\section*{The pseudoharmonic potential: vibration and rotation of a diatomic molecule}

\subsection*{Premises}

A diatomic molecule stretches and rotates, and both motions follow from one Schr\"odinger equation for the vector that joins its nuclei. We solve that equation under three premises.

\begin{enumerate}
\item The nuclei are distinguishable point masses $m_1$ and $m_2$ without spin. They move nonrelativistically in three dimensions, with no external field.
\item They interact through the pseudoharmonic potential, a function of their distance $r$,
\begin{equation}
V(r)=D_e\left(\frac{r}{r_0}-\frac{r_0}{r}\right)^2 ,
\label{eq:V}
\end{equation}
where the energy $D_e$ and the length $r_0$ are positive constants.
\item A bound state is a normalisable solution of the Schr\"odinger equation whose mean potential energy is finite.
\end{enumerate}

In centre-of-mass and relative coordinates the kinetic energy splits into two terms. The first describes the free flight of the whole molecule, and we set it aside. The second describes one particle of reduced mass $\mu$ at the relative position $\mathbf r$, so the internal energy $E$ obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}\nabla^2\psi+V(r)\,\psi=E\,\psi ,
\qquad \mu=\frac{m_1m_2}{m_1+m_2}.
\label{eq:schr}
\end{equation}

The potential is a square that vanishes at $r=r_0$. Thus $r_0$ is the equilibrium bond length, and energies are counted from the bottom of the well. Since $V$ grows without bound both for $r\to0$ and for $r\to\infty$, the model molecule cannot dissociate: $D_e$ sets the stiffness of the well and is not a dissociation energy. To find that stiffness, write $r=r_0(1+s)$. For $|s|<1$ the bracket in Eq.~\eqref{eq:V} is $2s-s^2+s^3-\dots$, and squaring it gives
\begin{equation}
V=D_e\left(4s^2-4s^3+5s^4-\dots\right),
\qquad k\equiv V''(r_0)=\frac{8D_e}{r_0^2}.
\label{eq:k}
\end{equation}
Here $k$ is the force constant of the bond. The cubic term makes the well asymmetric: a small compression costs more energy than an equal extension.

\subsection*{Step 1: the radial equation}

Because $V$ does not depend on direction, we can separate the angles with a spherical harmonic $Y_{lm}$, normalised to one on the unit sphere:
\begin{equation}
\psi(\mathbf r)=\frac{u(r)}{r}\,Y_{lm}(\theta,\varphi),
\qquad \int_0^\infty |u|^2\,dr=1 .
\end{equation}
The rotational quantum number takes the values $l=0,1,2,\dots$, and $m=-l,\dots,l$. The radial part of the Laplacian turns $u/r$ into $u''/r$, and the angular part multiplies $Y_{lm}$ by $-l(l+1)/r^2$. Multiplying out the square in Eq.~\eqref{eq:V} gives
\begin{equation}
V(r)=\frac{D_e}{r_0^2}\,r^2+\frac{D_er_0^2}{r^2}-2D_e .
\end{equation}
With these expressions Eq.~\eqref{eq:schr} becomes
\begin{equation}
-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}
+\left[\frac{\hbar^2l(l+1)}{2\mu r^2}+\frac{D_er_0^2}{r^2}+\frac{D_e}{r_0^2}\,r^2\right]u=(E+2D_e)\,u .
\label{eq:rad}
\end{equation}

The repulsive part of the potential has the same dependence on $r$ as the centrifugal term, so the two can be merged. The remaining part is a parabola centred on $r=0$. We therefore define an angular frequency $w$, a pure number $\gamma$ and an index $\lambda_l$, all positive, by
\begin{equation}
w^2=\frac{2D_e}{\mu r_0^2},\qquad
\gamma^2=\frac{2\mu D_er_0^2}{\hbar^2},\qquad
\lambda_l=\sqrt{\left(l+\tfrac12\right)^2+\gamma^2}.
\label{eq:defs}
\end{equation}
We write $\lambda$ for $\lambda_l$ while $l$ is held fixed. Since $l(l+1)=(l+\frac12)^2-\frac14$, we have $l(l+1)+\gamma^2=\lambda^2-\frac14$, and Eq.~\eqref{eq:rad} reads
\begin{equation}
-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}
+\left[\frac{\hbar^2\left(\lambda^2-\frac14\right)}{2\mu r^2}+\frac12\mu w^2r^2\right]u=(E+2D_e)\,u .
\label{eq:osc}
\end{equation}
This is the radial equation of a three-dimensional isotropic oscillator in which $l+\frac12$ has been replaced by the real number $\lambda>\frac12$.

\subsection*{Step 2: removing the units}

Two masses held rigidly at the distance $r_0$ have the rotational energy $B\,l(l+1)$, as the centrifugal term of Eq.~\eqref{eq:rad} shows, with
\begin{equation}
B=\frac{\hbar^2}{2\mu r_0^2}.
\label{eq:B}
\end{equation}
The definitions \eqref{eq:defs} give $\gamma^2=D_e/B$ and $(\hbar w)^2=4D_eB$. Hence
\begin{equation}
D_e=B\gamma^2,\qquad \hbar w=2B\gamma,\qquad \hbar w\,\gamma=2D_e .
\label{eq:scales}
\end{equation}
In units of $B$, the whole problem thus depends on the single parameter $\gamma$.

Next we introduce a length $b$, a scaled distance $\rho$ and a scaled energy $\varepsilon$:
\begin{equation}
b^2=\frac{\hbar}{\mu w}=\frac{r_0^2}{\gamma},\qquad
\rho=\frac rb,\qquad
\varepsilon=\frac{E+2D_e}{\hbar w}.
\label{eq:b}
\end{equation}
This choice of $b$ makes both $\hbar^2/(2\mu b^2)$ and $\frac12\mu w^2b^2$ equal to $\hbar w/2$. Dividing Eq.~\eqref{eq:osc} by $\hbar w/2$, and letting primes denote derivatives with respect to $\rho$ from here on, we obtain
\begin{equation}
u''=\left[\frac{\lambda^2-\frac14}{\rho^2}+\rho^2-2\varepsilon\right]u .
\label{eq:scaled}
\end{equation}

\subsection*{Step 3: the behaviour at small distance}

The point $\rho=0$ is a regular singular point of Eq.~\eqref{eq:scaled}, so by the theorem of Frobenius the solutions begin with powers of $\rho$. Inserting $u\propto\rho^p$ and comparing the most singular terms gives $p(p-1)=\lambda^2-\frac14$, with the roots $p=\frac12\pm\lambda$.

The third premise decides between them. Near the origin $V$ is proportional to $\rho^{-2}$, so the mean potential energy contains the integral of $\rho^{2p-2}$. For $p=\frac12-\lambda$ the integrand is $\rho^{-1-2\lambda}$, and the integral diverges at zero. For $p=\frac12+\lambda$ the integrand is $\rho^{2\lambda-1}$, and it converges. A bound state therefore starts as $\rho^{\lambda+1/2}$.

We split off this power, together with a Gaussian chosen to cancel the $\rho^2$ term of Eq.~\eqref{eq:scaled}:
\begin{equation}
u=g\,f,\qquad g=\rho^{\lambda+1/2}e^{-\rho^2/2}.
\label{eq:ansatz}
\end{equation}
Nothing is lost by this substitution, because $g$ has no zero for $\rho>0$. The new unknown $f$ must tend to a finite, nonzero value at the origin. Differentiating $g$, and using $g''/g=(g'/g)'+(g'/g)^2$, we find
\begin{equation}
\frac{g'}{g}=\frac{\lambda+\frac12}{\rho}-\rho,\qquad
\frac{g''}{g}=\frac{\lambda^2-\frac14}{\rho^2}+\rho^2-2(\lambda+1).
\end{equation}
Now insert $u''=g''f+2g'f'+gf''$ into Eq.~\eqref{eq:scaled} and divide by $g$. The terms in $\rho^{-2}$ and $\rho^2$ cancel, which leaves
\begin{equation}
f''+2\left(\frac{\lambda+\frac12}{\rho}-\rho\right)f'+2(\varepsilon-\lambda-1)f=0 .
\end{equation}
Change the variable to $z=\rho^2$, so that $f'=2\rho\,df/dz$ and $f''=4z\,d^2f/dz^2+2\,df/dz$. After division by 4 the result is Kummer's equation,
\begin{equation}
z\frac{d^2f}{dz^2}+(\lambda+1-z)\frac{df}{dz}-a f=0,
\qquad a=\frac{\lambda+1-\varepsilon}{2}.
\label{eq:kummer}
\end{equation}

\subsection*{Step 4: quantisation}

The solution that is finite at the origin is a power series $f=\sum_{j\ge0}c_jz^j$ with $c_0\neq0$. Collecting the coefficient of $z^j$ in Eq.~\eqref{eq:kummer} gives $(j+1)(j+\lambda+1)c_{j+1}-(j+a)c_j=0$, that is,
\begin{equation}
c_{j+1}=\frac{j+a}{j+\lambda+1}\,\frac{c_j}{j+1}.
\label{eq:rec}
\end{equation}
By the ratio test the series converges for every $z$. What remains to be checked is whether $u$ can be normalised.

Suppose first that the series does not terminate. The first fraction in Eq.~\eqref{eq:rec} tends to 1, so it exceeds $\frac34$ from some index onward. Beyond that index all coefficients have the same sign and satisfy $|c_j|\ge C\,(3/4)^j/j!$ with a positive constant $C$. These lower bounds are the Taylor coefficients of $Ce^{3z/4}$, so $|f|$ is at least $Ce^{3z/4}$ minus a polynomial. The factor $e^{-z/2}$ in $g$ cannot offset this growth. Then $u$ diverges at large distance and is not a bound state.

The series must therefore terminate. By Eq.~\eqref{eq:rec} it does so if $a=-n$ with $n=0,1,2,\dots$, and for no other value of $a$. In that case $f$ is a polynomial of degree $n$, and the Gaussian makes both the norm and the mean potential energy finite. With the definition of $a$, the condition becomes
\begin{equation}
\varepsilon=2n+1+\lambda .
\label{eq:eps}
\end{equation}

The polynomial solution of Eq.~\eqref{eq:kummer} is, up to a factor, the generalised Laguerre polynomial $L_n^{(\lambda)}(z)$. It has $n$ simple positive zeros, so $n$ counts the radial nodes and is the vibrational quantum number. For $\lambda>-1$ these polynomials obey the normalisation integral
\begin{equation}
\int_0^\infty z^\lambda e^{-z}\left[L_n^{(\lambda)}(z)\right]^2dz=\frac{\Gamma(n+\lambda+1)}{n!},
\end{equation}
where $\Gamma$ is the gamma function. Since $g^2\,dr=\frac12 b\,z^\lambda e^{-z}\,dz$, the normalised radial functions are
\begin{equation}
u_{nl}(r)=\sqrt{\frac{2\,n!}{b\,\Gamma(n+\lambda_l+1)}}\;
\rho^{\lambda_l+1/2}\,e^{-\rho^2/2}\,L_n^{(\lambda_l)}(\rho^2).
\label{eq:u}
\end{equation}

Restoring the units in Eq.~\eqref{eq:eps} gives the energy levels of the pseudoharmonic potential:
\begin{equation}
\boxed{\,E_{nl}=-2D_e+\hbar w\left[2n+1+\sqrt{\left(l+\tfrac12\right)^2+\gamma^2}\,\right]}
\label{eq:E}
\end{equation}
Under the three premises this holds for all $n$, all $l$ and every $\gamma>0$. The energy does not depend on $m$, so each pair $(n,l)$ stands for $2l+1$ states.

\subsection*{Step 5: the spectroscopic constants}

We define the spectroscopic constants as the coefficients of an expansion of the levels in $n+\frac12$ and in $y=l(l+1)$:
\begin{equation}
\begin{split}
E_{nl}={}&E_*+\hbar\omega_e\left(n+\tfrac12\right)-\hbar\omega_ex_e\left(n+\tfrac12\right)^2\\
&+\left[B_{\mathrm r}-\alpha_e\left(n+\tfrac12\right)\right]y-D_{\mathrm r}y^2+H_{\mathrm r}y^3+\dots
\end{split}
\label{eq:conv}
\end{equation}
In this convention $\omega_e$ is the vibrational angular frequency and $x_e$ is the dimensionless anharmonicity. The other constants are energies: the offset $E_*$, the rotational constant $B_{\mathrm r}$, the vibration--rotation coupling $\alpha_e$, the centrifugal constant $D_{\mathrm r}$ and the next coefficient $H_{\mathrm r}$.

To bring Eq.~\eqref{eq:E} into this form, replace $2D_e$ by $\hbar w\gamma$ according to Eq.~\eqref{eq:scales}. Then add and subtract $\hbar w\lambda_0$, where $\lambda_0=(\gamma^2+\frac14)^{1/2}$ is the index for $l=0$. Because $\lambda_l^2=\lambda_0^2+y$, the result is
\begin{equation}
E_{nl}=\hbar w(\lambda_0-\gamma)+2\hbar w\left(n+\tfrac12\right)+F_l,
\qquad
F_l=\hbar w\left(\sqrt{\lambda_0^2+y}-\lambda_0\right).
\label{eq:split}
\end{equation}
The energy is the sum of a constant, a vibrational term that does not contain $l$, and a rotational energy $F_l$ that does not contain $n$.

\paragraph{Vibration.} The vibrational term is linear in $n+\frac12$, and no term contains both quantum numbers. Comparison with Eq.~\eqref{eq:conv} gives
\begin{equation}
\omega_e=2w=\sqrt{\frac{k}{\mu}},\qquad x_e=0,\qquad \alpha_e=0 ,
\label{eq:vib}
\end{equation}
where the second form of $\omega_e$ follows from $4w^2=8D_e/(\mu r_0^2)$ and Eq.~\eqref{eq:k}. The levels of a given $l$ are equally spaced, although the well is asymmetric. Their spacing is that of a harmonic oscillator with the force constant of the bond.

\paragraph{Offset.} From $\lambda_0^2-\gamma^2=\frac14$ and $\hbar w=2B\gamma$ we obtain
\begin{equation}
E_*=\hbar w(\lambda_0-\gamma)=\frac{B\gamma}{2(\lambda_0+\gamma)},
\end{equation}
which tends to $B/4$ for large $\gamma$. This constant cancels in every difference of levels.

\paragraph{Rotation.} With $t=y/\lambda_0^2$ the rotational energy is $F_l=\hbar w\lambda_0(\sqrt{1+t}-1)$. The binomial series
\begin{equation}
\sqrt{1+t}=1+\frac t2-\frac{t^2}{8}+\frac{t^3}{16}-\dots
\end{equation}
converges for $t<1$, that is, for $l(l+1)<\lambda_0^2$. Reading off the powers of $y$, and eliminating $\lambda_0$ through $\lambda_0=\hbar\omega_e/(4B_{\mathrm r})$ in the last two coefficients, gives
\begin{equation}
B_{\mathrm r}=\frac{\hbar w}{2\lambda_0},\qquad
D_{\mathrm r}=\frac{\hbar w}{8\lambda_0^3}=\frac{4B_{\mathrm r}^3}{(\hbar\omega_e)^2},\qquad
H_{\mathrm r}=\frac{\hbar w}{16\lambda_0^5}=\frac{32B_{\mathrm r}^5}{(\hbar\omega_e)^4}.
\label{eq:rot}
\end{equation}
The vibrational spacing and the rotational constant thus fix the centrifugal constant. In terms of the rigid-rotor value $B$,
\begin{equation}
B_{\mathrm r}=B\left(1+\frac{1}{4\gamma^2}\right)^{-1/2},\qquad
D_{\mathrm r}=\frac{4B^3}{(\hbar\omega_e)^2}\left(1+\frac{1}{4\gamma^2}\right)^{-3/2}.
\label{eq:rotB}
\end{equation}
Bernoulli's inequality, $(1+x)^{-q}>1-qx$ for positive $x$ and $q$, shows that the two correction factors fall short of 1 by less than $1/(8\gamma^2)$ and $3/(8\gamma^2)$. For $\gamma\gg1$ we therefore have $B_{\mathrm r}\approx B$ and
\begin{equation}
D_{\mathrm r}\approx\frac{4B^3}{(\hbar\omega_e)^2}=\frac{B}{4\gamma^2}.
\label{eq:Dc}
\end{equation}

The error of stopping after the centrifugal term can be bounded. The third derivative of $\sqrt{1+t}$ is $\frac38(1+t)^{-5/2}$, which lies between 0 and $\frac38$ for every positive $t$. Taylor's theorem with the Lagrange remainder then gives, for every $l\ge1$,
\begin{equation}
0<\delta_l<H_{\mathrm r}y^3,\qquad
\delta_l\equiv F_l-\left(B_{\mathrm r}y-D_{\mathrm r}y^2\right).
\label{eq:bound}
\end{equation}

The weight of the centrifugal term relative to the rigid-rotor term is $yD_{\mathrm r}/B_{\mathrm r}$. Equations \eqref{eq:k}, \eqref{eq:defs} and \eqref{eq:rot} give
\begin{equation}
\frac{D_{\mathrm r}}{B_{\mathrm r}}=\frac{1}{4\lambda_0^2}=\frac{1}{1+\mu kr_0^4/\hbar^2}.
\label{eq:ratio}
\end{equation}
For a given potential, a small reduced mass therefore means both a large rotational constant and a large relative distortion at a given $l$.

\subsection*{Step 6: why vibration and rotation decouple}

The effective potential in which the bond vibrates is $U(r)=V(r)+By\,r_0^2/r^2$. It has the form $A_1r^2+A_2/r^2-2D_e$, with $A_1=D_e/r_0^2$ and $A_2=(D_e+By)r_0^2$. Its slope vanishes at $r_{\min}^4=A_2/A_1$, where its curvature $2A_1+6A_2/r^4$ equals $8A_1$. Hence
\begin{equation}
r_{\min}=r_0\left(1+\frac{y}{\gamma^2}\right)^{1/4},\qquad
\left.\frac{d^2U}{dr^2}\right|_{r_{\min}}=\frac{8D_e}{r_0^2}=k .
\end{equation}
Rotation moves the minimum outward but leaves the curvature at the minimum unchanged.

The converse effect, that of vibration on rotation, follows from the Hellmann--Feynman theorem. For a normalised, nondegenerate eigenfunction, the derivative of the eigenvalue with respect to a parameter equals the mean value of the derivative of the Hamiltonian. Steps 3 and 4 found one radial function for each $n$ and made no use of $l$ being an integer, so we may treat $y$ as a continuous parameter of the radial equation. Differentiating Eq.~\eqref{eq:rad} and Eq.~\eqref{eq:split} with respect to $y$ gives
\begin{equation}
\frac{\hbar^2}{2\mu}\left\langle r^{-2}\right\rangle=\frac{\partial E_{nl}}{\partial y}=\frac{\hbar w}{2\lambda_l}.
\end{equation}
Likewise, differentiating Eq.~\eqref{eq:osc} and its eigenvalue $\hbar w(2n+1+\lambda_l)$ with respect to $w$, at fixed $\lambda_l$, gives $\mu w\langle r^2\rangle=\hbar(2n+1+\lambda_l)$. With Eq.~\eqref{eq:b} the two mean values are
\begin{equation}
\left\langle r^{-2}\right\rangle=\frac{\gamma}{\lambda_l\,r_0^2},\qquad
\left\langle r^2\right\rangle=r_0^2\,\frac{2n+1+\lambda_l}{\gamma}.
\label{eq:moments}
\end{equation}
Each vibrational quantum adds $2r_0^2/\gamma$ to the mean square bond length. The rotational energy, however, responds to $\langle r^{-2}\rangle$, and this mean value is the same for all $n$. That is the reason why $\alpha_e$ vanishes. The same mean value falls as $l$ rises, and this fall is the centrifugal distortion.

\subsection*{Step 7: line positions in an absorption band}

As a further premise, let the molecule absorb weak light through an electric dipole moment directed along its axis. The dipole selection rule then requires $l$ to change by $\pm1$. In the band $n\to n+1$, the lines with $l\to l+1$ form the R branch and those with $l\to l-1$ form the P branch. We label each line by its initial $l$. By Eq.~\eqref{eq:split} the photon energies are
\begin{equation}
E_{\mathrm R}(l)=\hbar\omega_e+\Delta_l,\qquad
E_{\mathrm P}(l+1)=\hbar\omega_e-\Delta_l,\qquad
\Delta_l=\hbar w\,(\lambda_{l+1}-\lambda_l).
\label{eq:lines}
\end{equation}
The two branches are mirror images about $\hbar\omega_e$, and their positions do not depend on $n$. The difference of square roots can be written as an integral,
\begin{equation}
\Delta_l=\hbar w\int_{l+1/2}^{l+3/2}\frac{x\,dx}{\sqrt{x^2+\gamma^2}} .
\end{equation}
The integrand rises with $x$ and stays below 1. Therefore $\Delta_l$ rises with $l$ and stays below $\hbar w$, and neither branch turns back on itself.

When $l$ increases by one, $y$ increases by $2(l+1)$ and $y^2$ by $4(l+1)^3$. Keeping the first two rotational terms of Eq.~\eqref{eq:conv} thus gives
\begin{equation}
\Delta_l\approx2B_{\mathrm r}(l+1)-4D_{\mathrm r}(l+1)^3 .
\label{eq:Delta}
\end{equation}
The first term describes a comb of lines with spacing $2B_{\mathrm r}$, and the second pulls the outer lines toward the centre of the band.

\subsection*{Numerical illustration: a model of HCl}

Take a model of the process gas HCl with the given masses $m_1=1.008$ amu for hydrogen and $m_2=34.97$ amu for chlorine. We assume a bond length $r_0=0.13$ nm and a force constant $k=500$ N/m. These two round values are parameters of the model, and all the results below belong to the model. Energies are quoted as wavenumbers $E/(hc)$ where the unit is $\mathrm{cm^{-1}}$, with $h$ the Planck constant and $c$ the speed of light.

The reduced mass is $\mu=0.9798$ amu, smaller than the mass of the hydrogen atom. Equation \eqref{eq:k} gives $D_e=kr_0^2/8=6.59$ eV, and Eq.~\eqref{eq:defs} gives $\gamma=72.27$. From Eqs.~\eqref{eq:B}, \eqref{eq:vib} and \eqref{eq:rot} the constants are
\begin{equation}
\begin{aligned}
\hbar\omega_e/(hc)&=2943.1\ \mathrm{cm^{-1}}, &
B/(hc)&=10.1810\ \mathrm{cm^{-1}},\\
B_{\mathrm r}/(hc)&=10.1808\ \mathrm{cm^{-1}}, &
D_{\mathrm r}/(hc)&=4.87 \times 10^{-4}\ \mathrm{cm^{-1}},\\
H_{\mathrm r}/(hc)&=4.66 \times 10^{-8}\ \mathrm{cm^{-1}}. & &
\end{aligned}
\end{equation}
The centrifugal constant lies below the value $4B^3/(\hbar\omega_e)^2$ of Eq.~\eqref{eq:Dc} by the fraction $7.18 \times 10^{-5}$. The ratio in Eq.~\eqref{eq:ratio} is $4.79 \times 10^{-5}$, and the rotational series converges up to $l=71$.

The table compares the rigid-rotor term and the two-term formula with the closed form $F_l$ of Eq.~\eqref{eq:split}. All energies are in $\mathrm{cm^{-1}}$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$l$ & $B_{\mathrm r}y$ & $B_{\mathrm r}y-D_{\mathrm r}y^2$ & $F_l$ & $\delta_l$ & $H_{\mathrm r}y^3$\\
\hline
5 & 305.42 & 304.98 & 304.99 & 0.0013 & 0.0013\\
10 & 1119.88 & 1113.99 & 1114.05 & 0.0613 & 0.0621\\
20 & 4275.92 & 4189.96 & 4193.25 & 3.29 & 3.46\\
30 & 9468.11 & 9046.64 & 9080.45 & 33.81 & 37.52\\
\hline
\end{tabular}
\end{center}

In each row the remainder $\delta_l$ is positive and within the bound \eqref{eq:bound}. At $l=20$ the rigid-rotor term overestimates the rotational energy by 2.0 percent, whereas the two-term formula underestimates it by 0.079 percent.

Compared with the closed form $F_l$, the rigid-rotor term lies too high and the two-term formula too low, as the figure shows for the model with $\gamma=72.27$ and with $l$ treated as continuous. The three curves nearly coincide at small $l$, but they have clearly separated by $l=71$, the last value for which the rotational series converges. The two-term formula then passes through a maximum near $l=102$ and falls, whereas $F_l$ keeps rising and becomes nearly linear in $l$.

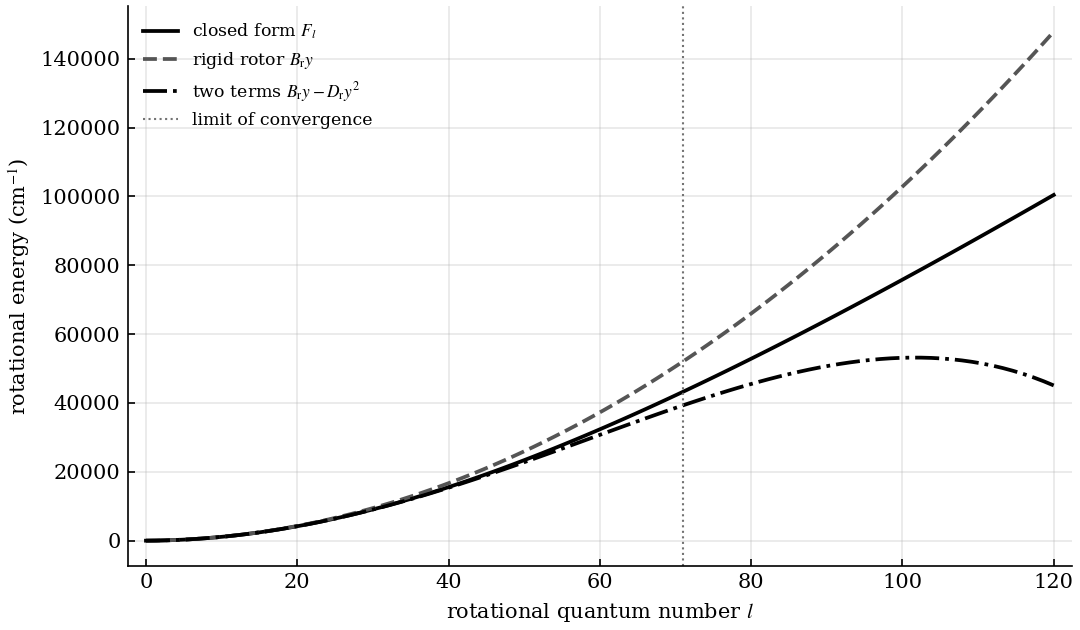

By Eq.~\eqref{eq:moments}, the root-mean-square bond length at $l=0$ grows from 0.1309 nm for $n=0$ to 0.1327 nm for $n=1$. The length $\langle r^{-2}\rangle^{-1/2}$ that governs rotation is 0.1300 nm in both states, and it grows to 0.1325 nm at $l=20$.

Finally, Eq.~\eqref{eq:lines} places the R line that starts from $l=10$ at $3164.5\ \mathrm{cm^{-1}}$, and its mirror image, the P line that starts from $l=11$, at $2721.6\ \mathrm{cm^{-1}}$. Each lies $2.55\ \mathrm{cm^{-1}}$ closer to the centre of the band than the corresponding line of a rigid comb with spacing $2B_{\mathrm r}$. The centrifugal term of Eq.~\eqref{eq:Delta} gives $2.59\ \mathrm{cm^{-1}}$ for this shift.